# Transmittance of a finite periodic stack in closed form

## Premises and conventions

I derive the transmittance $T_N$ of $N$ identical periods from two properties of a single period: its own transmittance $T_1$ and the trace of its transfer matrix. My premises are these.

1. The layers are planar, laterally infinite and normal to the $z$ axis, with abrupt interfaces that carry no free charge or current. Each layer is homogeneous, isotropic, linear and nonmagnetic, with a local refractive index $n_j$.
2. The layers are lossless: every $n_j$ is real and positive.
3. The stack consists of $N\ge 1$ copies of one cell of $m$ layers, with thicknesses $d_1,\dots,d_m$ that add up to the period $\Lambda$. It fills $0<z<N\Lambda$.
4. The half-spaces on both sides are the same transparent medium, of index $n_0$. The transmittance $T_1$ refers to one cell placed between these same half-spaces.
5. A monochromatic plane wave of vacuum wavelength $\lambda$ arrives from $z<0$ at an angle $\theta_0<\pi/2$ to the normal. Nothing arrives from the other side, and all partial waves add coherently.

I take the time dependence $e^{-i\omega t}$ and the plane of incidence $xz$. I write $k_0=2\pi/\lambda$, and $Z_0$ is the impedance of free space. The boundary conditions hold at every $x$, so the fields in all media share the factor $e^{ik_0\beta x}$ with $\beta=n_0\sin\theta_0$. The normal wave number in medium $j$ is $k_0q_j$, where $q_j^2=n_j^2-\beta^2$. In the half-spaces $q_0=n_0\cos\theta_0$ is real and positive.

## Step 1: one pair of equations for both polarisations

Inside a homogeneous layer the curl equations are

$$\nabla\times\mathbf E=ik_0Z_0\mathbf H,\qquad Z_0\nabla\times\mathbf H=-ik_0n^2\mathbf E .$$

Since nothing depends on $y$, they split into two independent sets. For s polarisation I define $F=E_y$ and $G=-Z_0H_x$. The $z$ component of the first equation gives $Z_0H_z=\beta F$. With a prime for $d/dz$, its $x$ component gives $F'=ik_0G$, and the $y$ component of the second equation gives $G'=ik_0(n^2-\beta^2)F$.

For p polarisation I define $F=Z_0H_y$ and $G=E_x$. The $z$ component of the second equation gives $E_z=-\beta F/n^2$, and its $x$ component gives $F'=ik_0n^2G$. The $y$ component of the first equation gives $G'=ik_0(1-\beta^2/n^2)F$. Both sets have the form

$$F'=ik_0\,g\,G,\qquad G'=ik_0\,\frac{q^2}{g}\,F, \tag{1}$$

with $g=1$ for s and $g=n^2$ for p polarisation. Both $F$ and $G$ are tangential field components, so premise 1 makes them continuous at every interface. In either polarisation the time-averaged energy flux along $z$ is

$$S_z=\tfrac12\operatorname{Re}\left(E_xH_y^*-E_yH_x^*\right)=\frac{\operatorname{Re}(FG^*)}{2Z_0}. \tag{2}$$

## Step 2: the matrix of a layer

Equations (1) give $F''=-k_0^2q^2F$. With the abbreviation $\eta=q/g$ the general solution for $q\ne0$ is

$$F=f_+e^{ik_0qz}+f_-e^{-ik_0qz},\qquad G=\eta\left(f_+e^{ik_0qz}-f_-e^{-ik_0qz}\right).$$

For real positive $q$, a wave running towards $+z$ therefore has $G=\eta F$, and one running towards $-z$ has $G=-\eta F$.

I place the origin for the moment at the back face of layer $j$, where $F_{\rm b}=f_++f_-$ and $G_{\rm b}=\eta_j(f_+-f_-)$. Evaluating the solution at the front face, $z=-d_j$, and eliminating $f_\pm$ gives

$$\begin{pmatrix}F\\G\end{pmatrix}_{\rm front}=L_j\begin{pmatrix}F\\G\end{pmatrix}_{\rm back},\qquad L_j=\begin{pmatrix}\cos\delta_j&-\dfrac{i}{\eta_j}\sin\delta_j\\ -i\eta_j\sin\delta_j&\cos\delta_j\end{pmatrix}, \tag{3}$$

where $\delta_j=k_0q_jd_j$. My matrices thus carry the fields from the back to the front. The determinant is $\cos^2\delta_j+\sin^2\delta_j=1$.

By premise 2, $q_j^2$ is real. The three functions $\cos\delta_j$, $\sin\delta_j/\eta_j$ and $\eta_j\sin\delta_j$ are power series in $q_j^2$ with real coefficients. They are therefore real for a propagating wave, for an evanescent wave ($q_j^2<0$) and in the limit $q_j\to0$. In all three cases $L_j$ has a real diagonal and an imaginary off-diagonal.

## Step 3: the matrix of a cell

Continuity of $F$ and $G$ lets me chain the layers. The cell has the matrix $M=L_1L_2\cdots L_m$, with the layers numbered in the direction of incidence, and the whole stack has the matrix $M^N$.

I say that a matrix has the *lossless form* if

$$K=\begin{pmatrix}A&-iB\\-iC&D\end{pmatrix},\qquad A,B,C,D\ \text{real},\qquad \det K=AD+BC=1. \tag{4}$$

The product of two such matrices, labelled $a$ and $b$, is

$$K_aK_b=\begin{pmatrix}A_aA_b-B_aC_b&-i(A_aB_b+B_aD_b)\\-i(C_aA_b+D_aC_b)&D_aD_b-C_aB_b\end{pmatrix}.$$

Its diagonal is again real and its off-diagonal imaginary, and its determinant is 1 because determinants multiply. Every $L_j$ has the lossless form, so $M$ and $M^N$ have it too.

## Step 4: reflection and transmission from a matrix

Let a structure with matrix $K$ lie between the two half-spaces. I give the incident wave unit amplitude in $F$. The reflected amplitude $r$ refers to the front face and the transmitted amplitude $t$ to the back face. Premises 4 and 5 then give

$$\begin{pmatrix}1+r\\ \eta_0(1-r)\end{pmatrix}=K\begin{pmatrix}t\\ \eta_0t\end{pmatrix}.$$

The two rows read $1+r=t(K_{11}+\eta_0K_{12})$ and $1-r=t(K_{22}+K_{21}/\eta_0)$. Their sum has 2 on the left, which shows that $t\neq0$. Dividing the sum and the difference by $2t$, I obtain

$$\frac1t=\tau(K)\equiv\frac12\left(K_{11}+K_{22}+\eta_0K_{12}+\frac{K_{21}}{\eta_0}\right), \tag{5}$$

$$\frac rt=\rho(K)\equiv\frac12\left(K_{11}-K_{22}+\eta_0K_{12}-\frac{K_{21}}{\eta_0}\right). \tag{6}$$

Both $\tau$ and $\rho$ are linear in the entries of $K$. For the unit matrix $\mathbb 1$ they take the values $\tau(\mathbb 1)=1$ and $\rho(\mathbb 1)=0$. The second value expresses premise 4: two identical half-spaces in contact do not reflect.

By (2), the incident, reflected and transmitted waves carry fluxes of magnitude $\eta_0/2Z_0$ times $1$, $|r|^2$ and $|t|^2$. The reflectance is therefore $R=|r|^2$ and the transmittance is $T=|t|^2$. For a matrix of the form (4),

$$4|\tau|^2=(A+D)^2+\left(\eta_0B+\frac{C}{\eta_0}\right)^2,\qquad 4|\rho|^2=(A-D)^2+\left(\eta_0B-\frac{C}{\eta_0}\right)^2. \tag{7}$$

The difference of these two expressions is $4(AD+BC)=4$. Hence

$$\frac1T=1+|\rho(K)|^2. \tag{8}$$

Multiplied by $T$, this is the energy balance $T+R=1$. By Step 3 it holds for $K=M$ and for $K=M^N$.

## Step 5: powers of the cell matrix

I define the half-trace

$$\xi=\tfrac12\operatorname{tr}M,$$

which is real by (4). Since $\det M=1$, the characteristic polynomial of $M$ is $\mu^2-2\xi\mu+1$, and the Cayley–Hamilton theorem gives

$$M^2=2\xi M-\mathbb 1. \tag{9}$$

The Chebyshev polynomials of the second kind are defined by

$$U_{-1}=0,\qquad U_0=1,\qquad U_{k+1}(\xi)=2\xi\,U_k(\xi)-U_{k-1}(\xi). \tag{10}$$

I claim that for every $N\ge1$

$$M^N=U_{N-1}(\xi)\,M-U_{N-2}(\xi)\,\mathbb 1. \tag{11}$$

For $N=1$ this reads $M=M$. If it holds for some $N$, I multiply by $M$ and use first (9) and then (10):

$$M^{N+1}=U_{N-1}(2\xi M-\mathbb 1)-U_{N-2}M=U_NM-U_{N-1}\mathbb 1.$$

This is (11) for $N+1$, which completes the induction. The proof does not diagonalise $M$, so it includes the case $\xi=\pm1$, where the two eigenvalues coincide.

To evaluate the polynomials I set $\xi=\cos\phi$. The eigenvalues of $M$ are then $e^{\pm i\phi}$, so $\phi$ is the Bloch phase per period. The addition theorem

$$\sin(k+2)\phi+\sin k\phi=2\cos\phi\,\sin(k+1)\phi$$

shows that $\sin(k+1)\phi/\sin\phi$ obeys the recursion (10). It also takes the starting values 0 and 1 at $k=-1$ and $k=0$. Therefore

$$U_{N-1}(\cos\phi)=\frac{\sin N\phi}{\sin\phi}. \tag{12}$$

The addition theorem holds for complex $\phi$, so (12) covers $|\xi|>1$ as well. Where $\sin\phi=0$, the right side means its limit, because the left side is a polynomial and hence continuous.

## Step 6: the closed transmittance

I apply the linear function $\rho$ to (11). The term with the unit matrix drops out because $\rho(\mathbb 1)=0$, which leaves

$$\frac{r_N}{t_N}=U_{N-1}(\xi)\,\frac{r_1}{t_1}.$$

Next I take the squared modulus, with $U_{N-1}(\xi)$ real. Equation (8) replaces $|r_N/t_N|^2$ by $1/T_N-1$ and $|r_1/t_1|^2$ by $1/T_1-1$. With (12) the result is

$$\boxed{\;\frac1{T_N}=1+\left(\frac{\sin N\phi}{\sin\phi}\right)^2\left(\frac1{T_1}-1\right),\qquad \cos\phi=\tfrac12\operatorname{tr}M\;} \tag{13}$$

Its range of validity is premises 1 to 5. It holds separately for s and p polarisation, with $T_1$ and $\phi$ evaluated at the same wavelength, angle and polarisation as $T_N$. The cell may contain any number of layers and need not be symmetric.

## Step 7: the three ranges of the half-trace

**Pass band, $|\xi|<1$.** I choose $\phi$ real, with $0<\phi<\pi$. The stack transmits fully where either factor of the last term in (13) vanishes. This happens where the single cell has $T_1=1$, and at the $N-1$ phases

$$\phi=\frac{l\pi}{N},\qquad l=1,\dots,N-1. \tag{14}$$

Since $\sin^2N\phi\le1$, there is also a lower envelope that does not depend on $N$:

$$T_N\ge\left[1+\frac{1/T_1-1}{\sin^2\phi}\right]^{-1}. \tag{15}$$

The transmittance touches this envelope where $\sin^2N\phi=1$.

**Band edge, $|\xi|=1$.** As $\phi$ tends to $0$ or $\pi$, the squared ratio of sines tends to $N^2$, so

$$\frac1{T_N}=1+N^2\left(\frac1{T_1}-1\right). \tag{16}$$

If $T_1<1$, the product $N^2T_N$ tends to $T_1/(1-T_1)$ as $N\to\infty$.

**Stop band, $|\xi|>1$.** I write $|\xi|=\cosh\kappa$ with $\kappa>0$. Then $\phi=i\kappa$ for positive $\xi$ and $\phi=\pi+i\kappa$ for negative $\xi$. Both choices give

$$\frac1{T_N}=1+\frac{\sinh^2N\kappa}{\sinh^2\kappa}\left(\frac1{T_1}-1\right). \tag{17}$$

The first of equations (7) shows that $1/T_1\ge\xi^2$, and so $1/T_1-1\ge\sinh^2\kappa>0$. Inserting this in (17), I find that $T_N$ falls with every added period and obeys

$$T_N\le\frac1{\cosh^2N\kappa}. \tag{18}$$

Because $e^{-N\kappa}\sinh N\kappa\to\tfrac12$, the product $e^{2N\kappa}T_N$ tends to $4\sinh^2\kappa/(1/T_1-1)$. The decay with $N$ is thus exponential inside a stop band and goes as $N^{-2}$ at its edge.

## Step 8: a two-layer cell embedded in one of its materials

I now take $m=2$ and let the second layer be of the host material, so that $n_2=n_0$ and $\eta_2=\eta_0$. I also take $\beta<n_1$, so that the wave propagates in both layers. With $c_j=\cos\delta_j$ and $s_j=\sin\delta_j$, the product $L_1L_2$ has

$$A=c_1c_2-\frac{\eta_2}{\eta_1}s_1s_2,\qquad D=c_1c_2-\frac{\eta_1}{\eta_2}s_1s_2,$$

$$B=\frac{c_1s_2}{\eta_2}+\frac{s_1c_2}{\eta_1},\qquad C=\eta_1s_1c_2+\eta_2c_1s_2 .$$

I measure the contrast by $\gamma=\ln(\eta_2/\eta_1)$. The half-trace becomes

$$\xi=\cos\delta_1\cos\delta_2-\cosh\gamma\,\sin\delta_1\sin\delta_2. \tag{19}$$

The two combinations that enter $\rho$ are $A-D=-2s_1s_2\sinh\gamma$ and $\eta_2B-C/\eta_2=2s_1c_2\sinh\gamma$. Equation (6) gives $\rho(M)=-i\,e^{-i\delta_2}\sinh\gamma\,\sin\delta_1$, and (8) gives

$$\frac1{T_1}-1=\sinh^2\gamma\,\sin^2\delta_1. \tag{20}$$

The thickness $d_2$ is absent from (20), so it acts on $T_N$ through the Bloch phase.

At normal incidence $\eta_j=n_j$ for s and $\eta_j=1/n_j$ for p polarisation. The two values of $\gamma$ differ in sign, and (19) and (20) are even in $\gamma$, so the transmittances agree. I use $\gamma=\ln(n_2/n_1)$ and take $n_2>n_1$.

For quarter-wave layers at a design wavelength $\lambda_0$ the thicknesses are $d_j=\lambda_0/4n_j$. If the indices do not depend on wavelength, both phases equal $\delta=\pi\lambda_0/2\lambda$, and (19) reduces to

$$\xi=1-2\cosh^2(\gamma/2)\,\sin^2\delta. \tag{21}$$

At $\lambda=\lambda_0$ this gives $\xi=-\cosh\gamma$, so $\kappa=\gamma$, while (20) gives $1/T_1-1=\sinh^2\gamma$. Equation (17) becomes

$$T_N(\lambda_0)=\frac1{\cosh^2N\gamma}, \tag{22}$$

which attains the bound (18).

The edges of this stop band lie at $\xi=-1$. There $\sin\delta=1/\cosh(\gamma/2)$, or equivalently $|\cos\delta|=\tanh(\gamma/2)=(n_2-n_1)/(n_2+n_1)$. Their wavelengths are

$$\lambda_\pm=\frac{\lambda_0}{1\mp2\Delta/\pi},\qquad \Delta=\arcsin\frac{n_2-n_1}{n_2+n_1}. \tag{23}$$

At either edge (20) equals $4\sinh^2(\gamma/2)=(n_2-n_1)^2/n_1n_2$, and (16) gives

$$T_N(\lambda_\pm)=\left[1+N^2\,\frac{(n_2-n_1)^2}{n_1n_2}\right]^{-1}. \tag{24}$$

In the pass band on the long-wavelength side, $0<\delta<\pi/2$. Comparing (21) with $\cos\phi=1-2\sin^2(\phi/2)$ gives $\sin(\phi/2)=\cosh(\gamma/2)\sin\delta$. A chosen Bloch phase is therefore reached at

$$\lambda(\phi)=\frac{\pi\lambda_0}{2\arcsin\left[\sin(\phi/2)/\cosh(\gamma/2)\right]}. \tag{25}$$

## Numerical illustration: a model GaAs/AlAs superlattice in GaAs

I take $N$ = 20 quarter-wave periods at normal incidence, designed for $\lambda_0$ = 1000 nm. The model has assumed real indices that do not depend on wavelength: $n_2=n_0$ = 3.5 for the GaAs layers and the GaAs host, and $n_1$ = 3.0 for the AlAs layers. The transmittances below belong to this model, and they run from one half-space of the host to the other.

The layer thicknesses are $d_1$ = 83.3 nm and $d_2$ = 71.4 nm. The period is 155 nm, and the stack is 3095 nm thick. The contrast is $\gamma$ = 0.1542.

By (23) the stop band extends from $\lambda_-$ = 953.3 nm to $\lambda_+$ = 1051.5 nm, a width of 98.3 nm. The shortest of the wavelengths I use, $\lambda_-$, corresponds to a photon energy of 1.30 eV. This lies below the compiled room-temperature band gaps of GaAs, 1.42 eV, and AlAs, 2.16 eV (Wing 2021), and I assume no absorption in either material.

I evaluate (13) at four points: the centre of the stop band, its long-wavelength edge, the nearest phase of full transmission from (14), and the next point beyond it at which the envelope (15) is touched. The last two wavelengths follow from (25), and $\xi$ and $T_1$ follow from (19) and (20). For the last column I multiply the $2N$ layer matrices (3) and insert the product in (5), without using the Chebyshev polynomials.

| Point | $\lambda$ (nm) | $\xi$ | $T_1$ | $U_{N-1}^2$ | $T_N$ from (13) | $T_N$ from the product |
|---|---|---|---|---|---|---|
| Centre | 1000.0 | -1.0119 | 0.9766 | 4950.6 | 0.00836 | 0.00836 |
| Edge, $\phi=\pi$ | 1051.5 | -1.0000 | 0.9767 | 400.0 | 0.09502 | 0.09502 |
| $\phi=\pi-\pi/N$ | 1075.3 | -0.9877 | 0.9769 | 0 | 1.00000 | 1.00000 |
| $\phi=\pi-3\pi/2N$ | 1098.3 | -0.9724 | 0.9771 | 18.3 | 0.69888 | 0.69888 |

The last two columns agree, and the first two rows reproduce (22) and (24). Across the four points $T_1$ changes by 4.5 × 10⁻⁴, while $T_N$ ranges from 0.00836 to 1. The spectral structure of the stack over this interval therefore comes from the factor $U_{N-1}^2$.

The transmittance of the stack is small in the stop band, rises steeply just beyond $\lambda_+$ and then oscillates between 1 and the envelope (15), while $T_1$ stays almost flat and close to 1. I plot (13) and $T_1$ from the centre of the stop band towards longer wavelengths, for $N$ = 20 periods at normal incidence with $n_1$ = 3.0, $n_2$ = 3.5 and $\lambda_0$ = 1000 nm. The envelope applies only in the pass band and is drawn as zero inside the stop band.

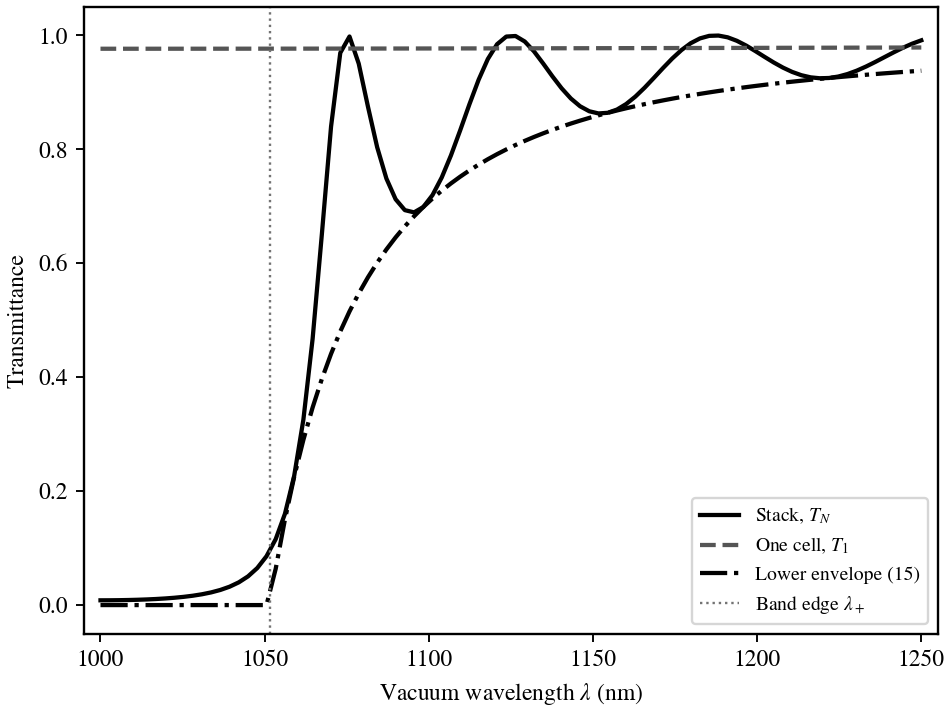

Finally I invert (22) for a target transmittance $T_*$ = 0.001 at $\lambda_0$. The condition $T_N\le T_*$ is equivalent to

$$N\ge\frac{\operatorname{arcosh}\left(T_*^{-1/2}\right)}{\gamma}.$$

The right side equals 26.9, so the smallest model stack that meets the target has 27 periods, and its transmittance is 9.70 × 10⁻⁴.